# Zero-growth temperature of a nitride in hydrogen

## Statement

A nitride MN grows from metal vapour M and ammonia by the reaction

$$\mathrm{M(g)+NH_3(g)\;\rightleftharpoons\;MN(s)+\tfrac32\,H_2(g)}. \tag{1}$$

Let transport through the gas limit the metal supply, and let reaction (1) be in equilibrium at the surface. The net molar flux $J$ of metal into the solid is then

$$J=h\left(p_{\mathrm{M,in}}-\frac{p_{\mathrm{H_2}}^{3/2}}{K(T)\,p_{\mathrm{NH_3}}}\right),\qquad h>0, \tag{2}$$

where $K$ is the equilibrium constant of (1). The flux vanishes at

$$T_0=\frac{\Delta H}{\Delta S-R\ln Q},\qquad Q=\frac{p_{\mathrm{H_2}}^{3/2}}{p_{\mathrm{M,in}}\,p_{\mathrm{NH_3}}}. \tag{3}$$

For $\Delta H<0$ this temperature exists if and only if $\ln Q>\Delta S/R$. The nitride grows for $T<T_0$ and is etched for $T>T_0$. If $\ln Q\le\Delta S/R$, it grows at every temperature covered by the premises.

## Conventions

- $T$ is the surface temperature and $R$ the gas constant.
- $J$ is counted positive towards the surface, so $J>0$ means growth and $J<0$ means etching.
- The standard pressure is $p^\circ=1$ bar. In $K$, in $Q$ and under logarithms, $p_i$ stands for the pure number $p_i/p^\circ$, the pressure in bar.
- $\Delta H$ and $\Delta S$ are the standard enthalpy and entropy of (1), read from left to right, per mole of MN formed.
- The subscript "in" marks the metal pressure at the outer edge of the gas film over the surface. Pressures $p_{\mathrm{NH_3}}$ and $p_{\mathrm{H_2}}$ without further mark also belong to that edge. The subscript "s" marks the gas at the surface.

## Premises

1. **Gas.** The gas is ideal, its total pressure is uniform, and the partial pressures at the outer edge of the film are held fixed.
2. **Precursor.** The metal-organic molecule has decomposed completely before the gas enters the film. Each molecule has released one metal atom, and its organic fragments take no part in (1). The hydrogen pressure is the one present after this decomposition.
3. **Film.** Transport through the film is steady. The metal vapour is dilute and obeys Fick's law. Thermal diffusion, flow normal to the surface, and reaction or condensation within the film are left out.
4. **Excess gases.** The surface pressures of ammonia and hydrogen equal those at the outer edge. This premise serves the rate law (2); the proof of (3) is later repeated without it.
5. **Surface.** Reaction (1) is in equilibrium at the surface. Nitrogen passes between solid and gas through this reaction alone. The solid is pure MN with unit activity, it is present also during etching, and no liquid metal forms.
6. **Thermochemistry.** $\Delta H$ and $\Delta S$ are constant over the temperatures considered, and $\Delta H<0$.

## Proof of the rate law

### Transport through the film

Let $z$ run from the surface, $z=0$, to the outer edge, $z=\delta$. The gas temperature $\Theta(z)$ may vary across the film, and so may the diffusion coefficient $D(z)$ of the metal vapour. For a dilute species, Fick's law in terms of the mole fraction $y=p_{\mathrm M}/P$ gives the flux towards the surface,

$$J=\frac{P}{R\,\Theta(z)}\,D(z)\,\frac{dy}{dz}=\frac{D(z)}{R\,\Theta(z)}\,\frac{dp_{\mathrm M}}{dz}.$$

Here $P/(R\Theta)$ is the total molar concentration of the ideal gas, and the second form uses the uniformity of $P$. In the steady state, without sources in the film, $J$ does not depend on $z$. Separating the variables and integrating from $0$ to $\delta$ gives

$$J\int_0^\delta\frac{R\,\Theta(z)}{D(z)}\,dz=p_{\mathrm{M,in}}-p_{\mathrm{M,s}}.$$

Hence

$$J=h\,(p_{\mathrm{M,in}}-p_{\mathrm{M,s}}),\qquad h=\left[\int_0^\delta\frac{R\,\Theta(z)}{D(z)}\,dz\right]^{-1}. \tag{4}$$

The integrand is positive, so $h>0$. By conservation of metal, the flux that reaches the surface is the flux built into the solid. The thickness therefore grows at the rate $V_{\mathrm m}J$, where $V_{\mathrm m}$ is the molar volume of MN, and it has the same zero as $J$.

### Equilibrium at the surface

Let reaction (1) advance by $d\xi$ moles at fixed temperature and pressure. The Gibbs energy changes by

$$dG=\left(\mu_{\mathrm{MN}}+\tfrac32\mu_{\mathrm{H_2}}-\mu_{\mathrm M}-\mu_{\mathrm{NH_3}}\right)d\xi .$$

At equilibrium the bracket is zero. For the ideal gases $\mu_i=\mu_i^\circ+RT\ln p_i$, and for the pure solid $\mu_{\mathrm{MN}}=\mu_{\mathrm{MN}}^\circ$. Collecting the standard terms in $\Delta G^\circ$ gives

$$\Delta G^\circ+RT\ln\frac{p_{\mathrm{H_2,s}}^{3/2}}{p_{\mathrm{M,s}}\,p_{\mathrm{NH_3,s}}}=0 .$$

With $\Delta G^\circ=\Delta H-T\Delta S=-RT\ln K$ this becomes

$$\frac{p_{\mathrm{H_2,s}}^{3/2}}{p_{\mathrm{M,s}}\,p_{\mathrm{NH_3,s}}}=K(T),\qquad \ln K(T)=-\frac{\Delta H}{RT}+\frac{\Delta S}{R}. \tag{5}$$

Premise 4 replaces the surface pressures of hydrogen and ammonia by those at the edge. Solving (5) for the metal pressure gives

$$p_{\mathrm{M,s}}=\frac{p_{\mathrm{H_2}}^{3/2}}{K(T)\,p_{\mathrm{NH_3}}}. \tag{6}$$

Inserting (6) into (4) gives the rate law (2).

## Proof of the zero-growth temperature

### Position of the zero

Taking $h\,p_{\mathrm{M,in}}$ out of the bracket in (2) leaves

$$J=h\,p_{\mathrm{M,in}}\left(1-\frac{Q}{K(T)}\right). \tag{7}$$

Since $h\,p_{\mathrm{M,in}}>0$, the flux vanishes exactly when $K(T)=Q$. With (5) this condition reads

$$-\frac{\Delta H}{RT_0}+\frac{\Delta S}{R}=\ln Q .$$

Multiplying by $R$ and rearranging gives $\Delta H/T_0=\Delta S-R\ln Q$, which is (3).

### Existence, uniqueness and sign

Differentiating (5) gives

$$\frac{d\ln K}{dT}=\frac{\Delta H}{RT^2}<0 .$$

Thus $\ln K$ falls strictly with temperature. It tends to $+\infty$ for $T\to0$ and to $\Delta S/R$ from above for $T\to\infty$. It takes the value $\ln Q$ once if $\ln Q>\Delta S/R$, and never otherwise. In the first case $K>Q$ below $T_0$ and $K<Q$ above it, so (7) gives growth below and etching above. In the second case $K>Q$ at every temperature, and $J$ stays positive.

The condition can be read as a threshold for hydrogen. A zero-growth temperature exists when

$$p_{\mathrm{H_2}}^{3/2}>p_{\mathrm{M,in}}\,p_{\mathrm{NH_3}}\,e^{\Delta S/R}.$$

As the hydrogen pressure falls towards this threshold, the denominator of (3) tends to zero from below and $T_0$ grows without bound.

### The zero without premise 4

During growth, ammonia is consumed and hydrogen is released at the surface. Let each gas have its own positive film coefficient, and write $h_{\mathrm M}$ for $h$. The stoichiometry of (1) then fixes the surface pressures:

$$p_{\mathrm{M,s}}=p_{\mathrm{M,in}}-\frac{J}{h_{\mathrm M}},\qquad p_{\mathrm{NH_3,s}}=p_{\mathrm{NH_3}}-\frac{J}{h_{\mathrm N}},\qquad p_{\mathrm{H_2,s}}=p_{\mathrm{H_2}}+\frac{3J}{2h_{\mathrm H}} .$$

Define $Q_{\mathrm s}(J)=p_{\mathrm{H_2,s}}^{3/2}/(p_{\mathrm{M,s}}\,p_{\mathrm{NH_3,s}})$ on the interval of $J$ in which all three surface pressures are positive. Its logarithmic derivative is

$$\frac{d\ln Q_{\mathrm s}}{dJ}=\frac{9}{4h_{\mathrm H}\,p_{\mathrm{H_2,s}}}+\frac{1}{h_{\mathrm M}\,p_{\mathrm{M,s}}}+\frac{1}{h_{\mathrm N}\,p_{\mathrm{NH_3,s}}}>0 . \tag{8}$$

At the lower end of the interval the hydrogen pressure at the surface vanishes and $Q_{\mathrm s}\to0$. At the upper end the metal or the ammonia pressure vanishes and $Q_{\mathrm s}\to\infty$. The equilibrium condition $Q_{\mathrm s}(J)=K(T)$ therefore has one solution $J$ at each temperature.

At $J=0$ the surface pressures equal the edge pressures, so $Q_{\mathrm s}(0)=Q$. Because $Q_{\mathrm s}$ increases with $J$, the flux has the sign of $K(T)-Q$. The zero again lies at $K(T_0)=Q$, and (3) holds whatever the values of the three film coefficients. Depletion of ammonia and accumulation of hydrogen change the rate away from $T_0$, but they do not move $T_0$.

## Consequences

### Growth efficiency

Let $g=J/(h\,p_{\mathrm{M,in}})$ be the flux relative to its transport limit, the value of (2) when the second term is absent. From (7), $g=1-Q/K(T)$. Since $Q=K(T_0)$, equation (5) gives

$$\ln\frac{Q}{K(T)}=\ln K(T_0)-\ln K(T)=-\frac{|\Delta H|}{R}\left(\frac1T-\frac1{T_0}\right),$$

and therefore

$$g(T)=1-\exp\left[-\frac{|\Delta H|}{R}\left(\frac1T-\frac1{T_0}\right)\right]. \tag{9}$$

Differentiating (9) at $T_0$, where the exponential equals 1, gives

$$\left.\frac{dg}{dT}\right|_{T_0}=-\frac{|\Delta H|}{RT_0^2}. \tag{10}$$

The quantity $1-g=Q/K$ is the shortfall from the transport limit. At fixed temperature and fixed pressures of metal and ammonia it is proportional to $p_{\mathrm{H_2}}^{3/2}$.

### Effect of the gas composition

With $\Delta H=-|\Delta H|$, the reciprocal of (3) is

$$\frac1{T_0}=\frac{R\ln Q-\Delta S}{|\Delta H|}.$$

For two gas compositions with quotients $Q$ and $Q'$, subtraction gives

$$\frac1{T_0'}-\frac1{T_0}=\frac{R}{|\Delta H|}\ln\frac{Q'}{Q}. \tag{11}$$

A larger quotient lowers $T_0$. If the hydrogen pressure alone changes, $\ln(Q'/Q)=\tfrac32\ln(p'_{\mathrm{H_2}}/p_{\mathrm{H_2}})$, and for small changes

$$\frac{\partial T_0}{\partial\ln p_{\mathrm{H_2}}}=-\frac{3RT_0^2}{2|\Delta H|},\qquad
\frac{\partial T_0}{\partial\ln p_{\mathrm{M,in}}}=\frac{\partial T_0}{\partial\ln p_{\mathrm{NH_3}}}=+\frac{RT_0^2}{|\Delta H|}. \tag{12}$$

Hydrogen lowers the zero-growth temperature, while metal vapour and ammonia raise it.

### Effect of the total pressure

At fixed mole fractions $y_i$, inserting $p_i=y_iP$ into $Q$ gives

$$Q=\frac{y_{\mathrm{H_2}}^{3/2}}{y_{\mathrm M}\,y_{\mathrm{NH_3}}}\,P^{-1/2},\qquad \frac{\partial T_0}{\partial\ln P}=+\frac{RT_0^2}{2|\Delta H|}.$$

Compression raises $T_0$ because (1) turns two moles of gas into three halves of a mole.

### Choice of the pressure unit

Since $Q$ carries the net pressure exponent $-1/2$, its numerical value depends on the unit. With a reference pressure $p'$ instead of $p^\circ$, both $Q$ and $K$ are multiplied by $(p'/p^\circ)^{1/2}$. The entropy then becomes $\Delta S+\tfrac12R\ln(p'/p^\circ)$, and the difference $\Delta S-R\ln Q$ is unchanged. Pressures in bar therefore belong with entropies for a standard pressure of 1 bar.

## Condition for the absence of liquid metal

Premise 5 excludes liquid metal. The premise is consistent if the metal pressure at the surface stays below the saturation pressure of the liquid. With constant enthalpy $\Delta H_{\mathrm v}$ and entropy $\Delta S_{\mathrm v}$ of evaporation, the equilibrium between liquid and vapour gives

$$\ln p_{\mathrm{sat}}(T)=-\frac{\Delta H_{\mathrm v}}{RT}+\frac{\Delta S_{\mathrm v}}{R}.$$

Dividing (6) by this pressure gives the saturation ratio at the surface,

$$\lambda(T)=\frac{p_{\mathrm{M,s}}}{p_{\mathrm{sat}}}=\frac{p_{\mathrm{H_2}}^{3/2}}{p_{\mathrm{NH_3}}}\exp\left[\frac{\Delta H+\Delta H_{\mathrm v}}{RT}-\frac{\Delta S+\Delta S_{\mathrm v}}{R}\right]. \tag{13}$$

Liquid metal is unstable where $\lambda<1$. If $\Delta H+\Delta H_{\mathrm v}>0$, the ratio falls with rising temperature. The inequality then needs to be checked at the lowest temperature considered; it holds at all higher ones, including $T_0$ if $T_0$ lies above.

## Illustration: InN from trimethylindium with hydrogen in the gas

Trimethylindium supplies one indium atom per molecule, so by premise 2 the indium pressure at the film edge equals the trimethylindium pressure before decomposition. The gas contains 1 percent hydrogen; its remainder, apart from ammonia and the precursor products, is nitrogen, which is inert by premise 5. The thermochemical parameters are assumed, round values for a model of InN, and the results below are results of this model.

| Quantity | Value | Status |
|---|---|---|
| total pressure $P$ | 1 bar | given |
| ammonia pressure $p_{\mathrm{NH_3}}$ | 0.2 bar | given |
| indium pressure $p_{\mathrm{M,in}}$ | 5 × 10⁻⁶ bar | given |
| $\Delta H$ of reaction (1) | −220 kJ/mol | assumed |
| $\Delta S$ of reaction (1) | −110 J/(mol K) | assumed |
| $\Delta H_{\mathrm v}$ of liquid indium | 235 kJ/mol | assumed |
| $\Delta S_{\mathrm v}$ of liquid indium | 100 J/(mol K) | assumed |

**Quotient.** The hydrogen pressure is the mole fraction times the total pressure, 0.0100 bar. Equation (3) then gives $Q$ = 1000 and $R\ln Q$ = 57.4 J/(mol K).

**Zero-growth temperature.** The denominator $\Delta S-R\ln Q$ is −167 J/(mol K). It is negative, so a zero exists. Dividing $\Delta H$ by it gives

$T_0$ = 1314 K.

**Approach to the zero.** At a surface temperature of 1200 K, equation (9) gives a growth efficiency $g$ = 0.852. By (10), the efficiency falls at $T_0$ by 0.0153 per kelvin.

**More hydrogen.** Let the hydrogen content rise to 2 percent, with the total pressure and the pressures of indium and ammonia unchanged. The hydrogen pressure doubles, and $Q$ grows by the factor $2^{3/2}$. Equation (11) lowers the zero-growth temperature to 1249 K, and the efficiency at 1200 K drops to 0.582.

With more hydrogen the growth efficiency is lower at every temperature shown, and growth gives way to etching at a lower temperature. The curves show $g(T)$ from (9) for 1 and 2 percent hydrogen, at a fixed total pressure of 1 bar, an ammonia pressure of 0.2 bar and an indium pressure of 5 × 10⁻⁶ bar. Each crosses zero at its own $T_0$ and falls ever more steeply as the temperature rises.

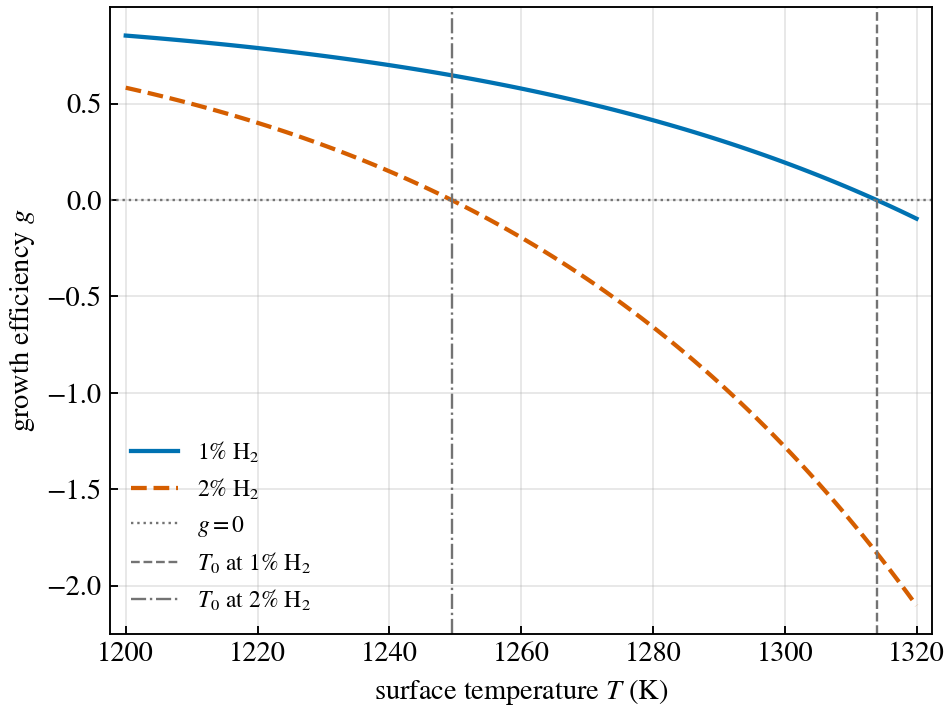

**Liquid indium.** The sum $\Delta H+\Delta H_{\mathrm v}$ is positive here, so (13) needs checking at the lowest temperature used, 1200 K. It gives $\lambda$ = 0.0749 for the first gas and 0.212 for the gas with more hydrogen. Both are below 1, so liquid indium is unstable at this temperature and at both zero-growth temperatures. In this model the end of InN growth at $T_0$ is thus a balance between indium vapour and the nitride.